The one-third bound on disturb voltage in a crosspoint array

Student: I want to put a voltage V on one cell of a crosspoint array and leave the other cells close to zero. I may choose the potentials of all the other lines. What stops me?

Lecturer: The cell voltages are differences of line potentials, so you can't choose them one by one. Let me fix the conventions. Each cell joins one row to one column, and its voltage is the row potential minus the column potential. The selected row sits at V > 0 and the selected column at 0. All unselected rows share a bias r, and all unselected columns share a bias c. Each line has one potential along its whole length, held by its driver. There is at least one unselected row and at least one unselected column.

Student: And what counts as disturbed?

Lecturer: Every cell except the selected one. Call D the largest voltage magnitude among those cells. We want the smallest D that any choice of r and c can give.

PROBLEM 1. Write down the voltages of the cells that are not selected, and find a relation between them that contains neither r nor c.

Solution.

Lecturer: Sort the cells by the lines they touch.

  Selected row, unselected column:     a = V − c
  Unselected row, selected column:     b = r − 0 = r
  Unselected row, unselected column:   d = r − c

The first two kinds are half-selected, since they share one line with the selected cell. Now form a + b − d:

  a + b − d = (V − c) + r − (r − c) = V.

Student: The minus sign looks arbitrary. Why not a + b + d?

Lecturer: That sum is V + 2r − 2c, which still depends on the biases. The sign has a meaning. Walk from the selected row to the selected column through three other cells. You go down to an unselected column through a cell of the first kind, and the potential drops by a. You then cross to an unselected row, and the potential drops by c − r, which is −d because you pass that cell from column to row. Last, you reach the selected column, and the potential drops by b. The three drops add up to the V between the end points.

Student: So V appears once across the selected cell and once more across a chain of three others.

Lecturer: Yes, and that chain carries the whole argument.

PROBLEM 2. Prove that D ≥ V/3 for every real r and c.

Student: Let me attack it first. I'm allowed negative biases. Couldn't one drop cancel another?

Lecturer: Cancellation works against you. The three drops a, b and −d must add up to V. If one of them is negative, the other two must add up to more than V.

Solution.

Lecturer: Take magnitudes in the relation of Problem 1 and use the triangle inequality:

  V = |a + b − d| ≤ |a| + |b| + |d|.

Each of the three magnitudes is at most D, by the definition of D. Hence

  V ≤ 3D, that is, D ≥ V/3.

The signs of r and c were never used, so negative biases and biases above V are covered.

Student: You insisted on at least one unselected row. Does the proof need that?

Lecturer: It does. Suppose the array has a single row, the selected one. The other cells are then all of the first kind, with voltage V − c. Set c = V and they all carry zero. The chain of three cells needs an unselected row and an unselected column to pass through.

PROBLEM 3. Find every pair (r, c) for which D = V/3.

Student: A lower bound could be out of reach. You have shown that I can't do better than V/3, but not that I can get there.

Solution.

Lecturer: Suppose D = V/3. Then each of the drops a, b and −d is at most V/3, and their sum is V. If one of them were smaller than V/3, the sum would fall short of V. So all three equal V/3:

  a = V − c = V/3   gives   c = (2/3)V,
  b = r = V/3       gives   r = V/3.

The third drop must agree, and it does: −d = c − r = (2/3)V − V/3 = V/3. So the pair r = V/3, c = (2/3)V reaches the bound, and no other pair does.

Student: It feels backwards. The selected row is the high line, so I would have put the unselected rows at (2/3)V and the unselected columns at V/3.

Lecturer: Compute it. With r = (2/3)V and c = V/3 you get a = (2/3)V, b = (2/3)V and d = V/3. That makes D = (2/3)V, twice the bound. An unselected row has to stay near the selected column, because a cell joins them. An unselected column has to stay near the selected row for the same reason.

Student: Then the cells between two unselected lines see −V/3. They are biased in reverse.

Lecturer: Correct. The bound concerns magnitudes, so a reverse voltage counts as much as a forward one.

Student: Suppose I own one bias supply and put every unselected line at the same potential u.

Lecturer: Then d = 0, and the chain has two drops left: V = (V − u) + u ≤ 2D. So D ≥ V/2, and u = V/2 reaches that value. Call this half bias, and call the pair from the solution third bias. The second supply lowers the smallest possible D from V/2 to V/3.

PROBLEM 4. Let the array have N rows and N columns, with N ≥ 2, and let every unselected line have its own potential. Show that D ≥ V/3 still holds, and that at least N − 1 of the cells that are not selected carry V/3 or more in magnitude.

Student: This is where I hoped to escape. With individual potentials I could push the burden onto one sacrificial cell.

Solution.

Lecturer: Number the lines from 0 to N − 1, with row 0 and column 0 selected. Unselected row i has potential rᵢ and unselected column j has potential cⱼ. For any such pair,

  V = (V − cⱼ) + (cⱼ − rᵢ) + rᵢ.

This is the old chain with indexes attached. At least one of its three cells carries V/3 or more, for otherwise the sum would be below V. So D ≥ V/3.

For the count, take j = i = k with k = 1, 2, …, N − 1. Chain k uses the cells (0, k), (k, k) and (k, 0), written as (row, column). Two chains with different k have no cell in common. Each of the N − 1 chains contains a cell at V/3 or more, and these cells are all different. That gives at least N − 1 of them.

Student: Is N − 1 the best count, or did you lose something?

Lecturer: Put all unselected lines at 0. The N − 1 other cells of the selected row then carry V, and every remaining cell carries 0. So the count N − 1 is reached, at the price of D = V.

Student: And if I insist on D = V/3 with individual potentials?

Lecturer: Apply Problem 3 to each pair (i, j). Every rᵢ must be V/3 and every cⱼ must be (2/3)V. The freedom to bias the lines separately brings no lower D and no second solution.

PROBLEM 5. All cells that are not selected follow the same off-state law I(v), with I(−v) = −I(v) and I(v) > 0 for v > 0. For an N by N array with N ≥ 2, find when third bias dissipates more power in these cells than half bias does.

Student: I expect third bias to win. It has the lower peak voltage.

Solution.

Lecturer: Count the cells. Under third bias, all N² − 1 of them carry a magnitude V/3. Since vI(v) is even in v, the reverse cells dissipate as much as the forward ones:

  P₃ = (N² − 1)(V/3) I(V/3).

Under half bias, 2(N − 1) half-selected cells carry V/2 and the others carry zero:

  P₂ = 2(N − 1)(V/2) I(V/2) = (N − 1) V I(V/2).

Divide, and use N² − 1 = (N − 1)(N + 1):

  P₃/P₂ = (N + 1) I(V/3) / [3 I(V/2)].

So third bias dissipates more when

  N + 1 > 3 I(V/2)/I(V/3).

Student: Give me a case I can check by hand.

Lecturer: For an ohmic law, I(V/2)/I(V/3) = 3/2. The condition becomes N + 1 > 3(3/2) = 4.5, so third bias dissipates more from N = 4 upward. For a cubic law, I ∝ v³, the ratio is (3/2)³ and the condition is N + 1 > 3(3/2)³ = 10.125, which starts at N = 10.

Student: So my guess fails for large arrays.

Lecturer: It does, for any fixed law and fixed V, because N + 1 grows without limit while the right side stays put. The smallest peak voltage and the smallest dissipation are separate aims.

PROBLEM 6. Each line potential may differ from its nominal value by up to δ in either direction, independently of the other lines. A cell stays off while the magnitude of its voltage is below its threshold, and switches on when the magnitude reaches it. Thresholds lie between V_lo and V_hi, end points included, for both polarities. Which drive voltages V switch the selected cell and leave all others off in every case?

Student: Four kinds of line, each with an error. Shouldn't the worst case add 4δ?

Solution.

Lecturer: A cell touches two lines, so its voltage shifts by at most 2δ. The shift reaches 2δ when the row errs one way and the column the other. Choosing the direction that increases the magnitude, a cell with nominal voltage v can reach |v| + 2δ. The largest magnitude among the cells that are not selected is therefore D + 2δ, with D the nominal value. Since D ≥ V/3, third bias also gives the smallest worst case, V/3 + 2δ.

The two demands are

  others stay off:       V/3 + 2δ < V_lo,
  selected switches:     V − 2δ ≥ V_hi.

Together they give the window

  V_hi + 2δ ≤ V < 3(V_lo − 2δ).

Student: And with my single supply?

Lecturer: Replace V/3 by V/2. The lower edge stays, and the upper edge drops to 2(V_lo − 2δ).

PROBLEM 7. A memory array has cells made of a Ge₂Sb₂Te₅ storage element in series with an ovonic threshold selector. The selected cell is driven at 4.5 V. Take the switching model of Problem 6 for the whole series stack, with assumed thresholds from V_lo = 1.9 V to V_hi = 3.6 V over all cells and storage states, and an assumed line error δ = 0.1 V. Find the biases, the disturb voltage and the drive window. Then find the power dissipated in the other cells of an array with 1024 rows and 1024 columns, at nominal biases, for the assumed off-state law I(v) = I₀ sinh(v/v₀) with assumed I₀ = 10 pA and v₀ = 0.25 V.

Student: Before you start: part of the voltage falls across the Ge₂Sb₂Te₅ and part across the selector. Which part does the bound limit?

Lecturer: The sum of the two. The chain of Problem 1 adds up differences between lines, and a line sees the whole stack. That is why the thresholds here are stated for the stack as well. How the voltage divides inside it doesn't enter.

Solution.

Lecturer: Third bias puts the lines at

  selected row:          4.5 V
  unselected columns:    3 V
  unselected rows:       1.50 V
  selected column:       zero

Every cell that is not selected carries a nominal magnitude of 1.50 V. By Problem 2, no other choice of biases lowers the largest of these magnitudes. With line errors the worst case is

  V/3 + 2δ = 1.70 V,

which lies below V_lo = 1.9 V, so the others stay off. The selected cell receives at least V − 2δ = 4.30 V, which lies above V_hi = 3.6 V, so it switches.

The drive window runs from V_hi + 2δ = 3.80 V up to 3(V_lo − 2δ) = 5.10 V, and the drive of 4.5 V lies inside it.

Student: I still like the single supply. Could I save it by lowering the drive?

Lecturer: Its upper edge is 2(V_lo − 2δ) = 3.40 V. That is below the lower edge of 3.80 V, so the window is empty. With these assumed thresholds and errors, half bias works at no drive voltage.

Student: How much line error can third bias take at this drive?

Lecturer: Solve both demands for δ. Keeping the others off requires δ < (V_lo − V/3)/2 = 0.200 V. Switching the selected cell requires δ ≤ (V − V_hi)/2 = 0.450 V. The first limit is the smaller, so the disturbed cells set the tolerance.

Solving both demands for δ means finding where the drive of 4.5 V meets the edges of the window, plotted here against δ with V_lo = 1.9 V and V_hi = 3.6 V held fixed. As δ grows, the drive meets the falling upper edge of third bias at 0.200 V, before it meets the rising lower edge at 0.450 V. Half bias has a window only where its upper edge lies above the lower one, for δ below 0.033 V.

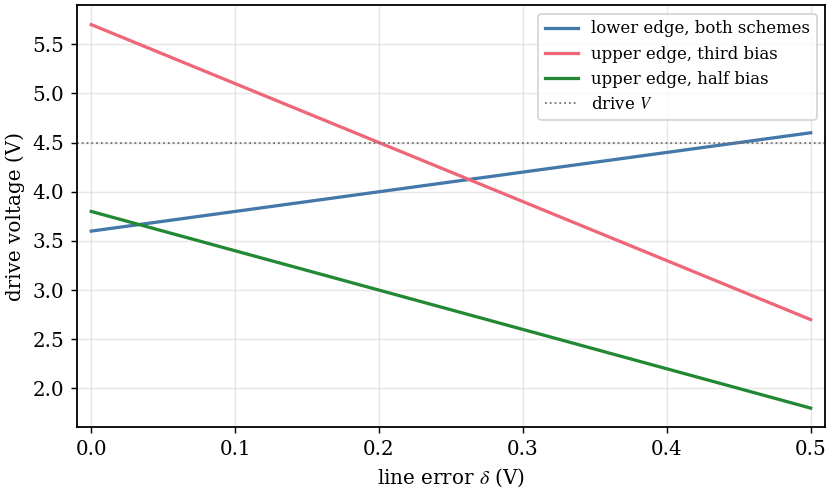

Student: Now the power.

Lecturer: Each disturbed cell passes I₀ sinh(V/(3v₀)) = 2.02 nA in magnitude. Problem 5 then gives

  P₃ = (N² − 1)(V/3) I₀ sinh(V/(3v₀)) = 3.17 mW.

Student: And half bias would dissipate less, by your own formula?

Lecturer: The formula for P₂ requires cells that stay off at V/2 = 2.25 V. That voltage exceeds V_lo, so a half-selected cell at the low end of the threshold range switches on, and the off-state law no longer describes it. The comparison of Problem 5 loses its premise here.

Student: Then my opening question has its answer. The 4.5 V across the selected cell also lies across every chain of three others, and sharing it equally leaves 1.50 V on each.

Lecturer: Yes. Equal sharing fixes the biases at V/3 for the unselected rows and (2/3)V for the unselected columns.